# Blackbody shift of a model Yb clock in a 77 K enclosure

## Problem

An atom rests in a black enclosure at $T$ = 77 K, large enough for the radiation to be isotropic and to have the free-space mode density. A model of an Yb clock has a lower clock level $g$, an upper clock level $u$ and a Rydberg level $r$. The clock frequency $\nu_0$ = 520 THz and all entries of the table are assumed parameters, so the results belong to the model and not to real ytterbium.

| Level | Transition energy $W_n$ | Oscillator strength $f_n$ |
|---|---|---|
| $g$ | 3.2 eV | 2 |
| $u$ | 0.9 eV | 0.2 |
| $u$ | 3.6 eV | 1.8 |
| $r$ | −0.4 meV | −4 |
| $r$ | 0.3 meV | 5 |

For a transition from level $a$ to level $n$,

$$W_n=\hbar\omega_n=E_n-E_a,\qquad f_n=\frac{2mW_n}{3\hbar^2e^2}\,|\langle n|\mathbf d|a\rangle|^2 .$$

Here $\mathbf d$ is the dipole operator, $m$ the electron mass and $e$ the elementary charge, and the sublevels of $n$ are summed over. Both $W_n$ and $f_n$ are negative for a downward transition. The strengths add up to 2 for $g$ and $u$ and to 1 for $r$, as the Thomas–Reiche–Kuhn sum rule requires for two active electrons and for one.

Use SI units, nonrelativistic electrons, lines of zero width and second-order perturbation theory in the electric dipole coupling $-\mathbf d\cdot\boldsymbol{\mathcal E}$.

(a) Derive the thermal shift of a level and its limits for $|W_n|\gg kT$ and $|W_n|\ll kT$.

(b) Find the clock shift, compare it with that at 300 K, and find the fractional error caused by a temperature error of 0.5 K.

(c) Find the shift of $r$.

## Solution

### (a) The formula and its limits

**On what counts as thermal.** A mode of frequency $\omega$ and polarization $\boldsymbol\epsilon$ in a volume $V$ holds on average $\bar n=1/(\mathrm e^{\hbar\omega/kT}-1)$ photons. Virtual absorption and virtual emission shift level $a$ by

$$-\frac{\hbar\omega}{2\varepsilon_0V}\sum_n\frac{|\langle n|\mathbf d\cdot\boldsymbol\epsilon|a\rangle|^2}{\hbar}\left[\frac{\bar n}{\omega_n-\omega}+\frac{\bar n+1}{\omega_n+\omega}\right].$$

The 1 in $\bar n+1$ gives a vacuum term that does not depend on $T$; we take it as included in $E_a$. The rest of the bracket is $2\bar n\omega_n/(\omega_n^2-\omega^2)$. Isotropy replaces the squared projection by one third of $|\langle n|\mathbf d|a\rangle|^2$. The thermal shift per mode is then $-\tfrac12\alpha(\omega)\,\bar n\hbar\omega/(\varepsilon_0V)$, with the polarizability

$$\alpha(\omega)=\frac{e^2}{m}\sum_n\frac{f_n}{\omega_n^2-\omega^2}.$$

**On the factor one half.** The quantity $\bar n\hbar\omega/(\varepsilon_0V)$ is the thermal mean square field of the mode. It is not a squared amplitude, which would be twice as large and carry the factor one quarter. Summing over the $V\omega^2\,d\omega/(\pi^2c^3)$ modes in $d\omega$ gives

$$\Delta E_a=-\frac{\hbar}{2\pi^2\varepsilon_0c^3}\;\mathrm P\!\int_0^\infty\frac{\alpha(\omega)\,\omega^3\,d\omega}{\mathrm e^{\hbar\omega/kT}-1}.\tag{1}$$

The principal value $\mathrm P$ selects the real part of the second-order energy, which is the shift. The same sum without the factor $-\alpha/2$, with $\int_0^\infty x^3dx/(\mathrm e^x-1)=\pi^4/15$, gives

$$\langle\mathcal E^2\rangle=\frac{\pi^2(kT)^4}{15\,\varepsilon_0\hbar^3c^3}.\tag{2}$$

The root mean square field is 831.9 V/m at 300 K and 54.8 V/m at 77 K.

**On the function that joins the two limits.** Put $x=\hbar\omega/kT$, $y_n=W_n/kT$ and $e^2=4\pi\varepsilon_0\hbar c\,\alpha_{\rm fs}$, where $\alpha_{\rm fs}$ is the fine-structure constant. Equation (1) becomes

$$\Delta E_a=\frac{2\alpha_{\rm fs}(kT)^2}{\pi mc^2}\sum_nf_n\,G(y_n),\qquad G(y)=\mathrm P\!\int_0^\infty\frac{x^3\,dx}{(x^2-y^2)(\mathrm e^x-1)}.\tag{3}$$

Write $x^3/(x^2-y^2)=x+y^2x/(x^2-y^2)$. The first part integrates to $\pi^2/6$. The second follows from Binet's formula for the digamma function,

$$\psi(z)=\ln z-\frac1{2z}-2\int_0^\infty\frac{t\,dt}{(t^2+z^2)(\mathrm e^{2\pi t}-1)},\qquad \operatorname{Re}z>0 .$$

Set $x=2\pi t$, let $z$ approach $i|y|/2\pi$ and take the real part:

$$G(y)=\frac{\pi^2}{6}+\frac{y^2}{2}\left[\ln\frac{|y|}{2\pi}-\operatorname{Re}\psi\!\left(\frac{i|y|}{2\pi}\right)\right].\tag{4}$$

**On the static limit.** If every $|y_n|\gg1$, expand $1/(x^2-y^2)$ in powers of $x^2/y^2$ and use $\int_0^\infty x^{2j+3}dx/(\mathrm e^x-1)=(2j+3)!\,\zeta(2j+4)$:

$$G(y)\sim-\frac{\pi^4}{15y^2}-\frac{8\pi^6}{63y^4}-\frac{8\pi^8}{15y^6}-\dots$$

The coefficients grow factorially, so this series diverges for every $y$ and is to be read as asymptotic. Define $S_p=\sum_nf_n/W_n^p$, so that $\alpha(0)=e^2\hbar^2S_2/m$. For $S_2\ne0$, equations (2) and (3) give

$$\Delta E_a=-\tfrac12\alpha(0)\langle\mathcal E^2\rangle\,(1+\eta+\eta'+\dots),\tag{5}$$

$$\eta=\frac{40\pi^2}{21}\,(kT)^2\frac{S_4}{S_2},\qquad \eta'=8\pi^4(kT)^4\frac{S_6}{S_2}.$$

The leading shift scales as $T^4$ and $\eta$ as $T^2$. For a single line $\eta$ is 18.8 times $(kT/W_n)^2$. This coefficient is the mean of $x^2$ over the Planck spectrum, which an estimate by $(kT/W_n)^2$ alone would miss.

**On the free-electron limit.** For $|y|\ll1$ the real part of $\psi$ in (4) tends to $-\gamma$, with $\gamma$ Euler's constant. Thus $G\to\pi^2/6$, whatever the transition energy. If all the strength of one electron lies in such transitions, $\sum_nf_n=1$ gives

$$\Delta E_a=\frac{\pi\alpha_{\rm fs}(kT)^2}{3mc^2}\,(1+\delta+\dots),\qquad \delta=\frac3{\pi^2}\sum_nf_ny_n^2\left[\ln\frac{|y_n|}{2\pi}+\gamma\right].\tag{6}$$

The sum rule is what removes the atom from the leading term. A single low-lying line contributes $f_n$ times that term.

Where does one limit give way to the other? The plot of $|G|$ from (4) shows that $G$ stays near $\pi^2/6$ for $|y|\ll1$, changes sign at the dip at $|y|$ = 2.62, and then approaches $-\pi^4/(15y^2)$. The vertical lines mark, at 77 K, the largest $|y|$ of level $r$, 0.0603, and the smallest of the clock levels, 136, which lie far from the crossover on opposite sides.

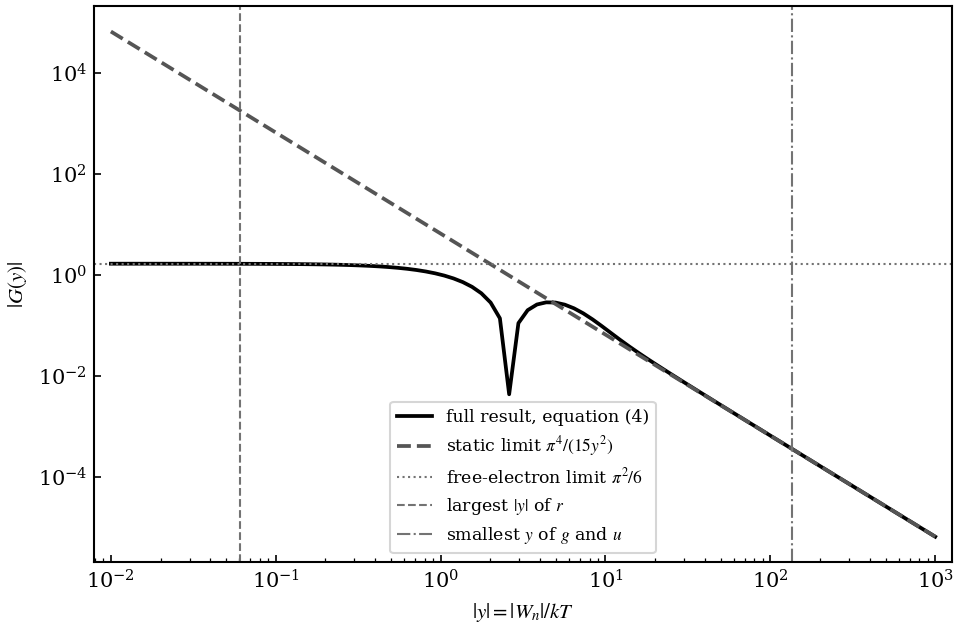

**On the name "free electron".** A free electron driven at frequency $\omega$ has the mean kinetic energy $e^2\langle\mathcal E_\omega^2\rangle/(2m\omega^2)$, where $\langle\mathcal E_\omega^2\rangle$ is the mean square driving field. This equals $-\tfrac12\alpha\langle\mathcal E_\omega^2\rangle$ with $\alpha=-e^2/(m\omega^2)$, the polarizability above with all $\omega_n\to0$. The leading term of (6) is therefore the thermal quiver energy, and it is already contained in (1).

### (b) The clock transition

**On which limit applies.** At 77 K, $kT$ = 6.64 meV. Level $g$ has $y$ = 482, and level $u$ has $y$ = 136 and 543, so (5) applies to both. Their static polarizabilities are 2.38 × 10⁻³⁹ C m²/V and 4.71 × 10⁻³⁹ C m²/V, with the difference $\Delta\alpha=\alpha_u(0)-\alpha_g(0)$ = 2.33 × 10⁻³⁹ C m²/V.

**On the correction for a transition.** The clock shift is $\Delta\nu=(\Delta E_u-\Delta E_g)/h$. Each term of (5), multiplied out, is linear in one $S_p$. The clock's $\eta$ is therefore formed from the differences $\Delta S_p=S_p(u)-S_p(g)$, and not by subtracting the $\eta$ of the two levels. The table gives $\Delta S_2$ = 0.190 eV⁻², $\Delta S_4$ = 0.296 eV⁻⁴ and $\Delta S_6$ = 0.375 eV⁻⁶. With $\Delta\nu_{\rm s}=-\Delta\alpha\langle\mathcal E^2\rangle/2h$:

| Quantity | 77 K | 300 K |
|---|---|---|
| $\Delta\nu_{\rm s}$ | −0.005271 Hz | −1.215 Hz |
| $\eta$ | 0.00129 | 0.0196 |
| $\eta'$ | 2.98 × 10⁻⁶ | 6.86 × 10⁻⁴ |
| $\Delta\nu=\Delta\nu_{\rm s}(1+\eta+\eta')$ | −0.005278 Hz | −1.239 Hz |

The shift is negative because the upper level is the more polarizable. In the cold enclosure $\Delta\nu/\nu_0$ = −1.02 × 10⁻¹⁷, smaller in magnitude than at 300 K by a factor of 235.

**On the temperature error.** The three terms scale as $T^4$, $T^6$ and $T^8$, so

$$\frac{d\,\Delta\nu}{dT}=\frac{\Delta\nu_{\rm s}}{T}\,(4+6\eta+8\eta').$$

At 77 K this is −2.74 × 10⁻⁴ Hz/K. To first order, an error of 0.5 K gives a fractional frequency error of magnitude 2.6 × 10⁻¹⁹.

### (c) The Rydberg level

**On the size and sign.** The two lines have $y$ = −0.0603 and 0.0452, so (6) applies. Its leading term, divided by $h$, is 159.2 Hz at 77 K; at 300 K it is 2.42 kHz. At 77 K the correction is $\delta$ = 0.00444, and the level rises by 159.9 Hz. Equations (3) and (4), without expansion, give 159.9 Hz.

**On using the wrong limit.** Level $r$ has a positive static polarizability, 3.73 × 10⁻³¹ C m²/V. The leading term of (5) would turn this into a shift of −8.46 × 10⁵ Hz, wrong in sign and more than a thousand times too large. Most of the mean square field lies at $\hbar\omega>kT$, far above both resonances of $r$. In that range $\alpha(\omega)$ is negative and close to $-e^2/(m\omega^2)$. In the same enclosure, the clock frequency thus falls by 0.00528 Hz while level $r$ rises by 160 Hz.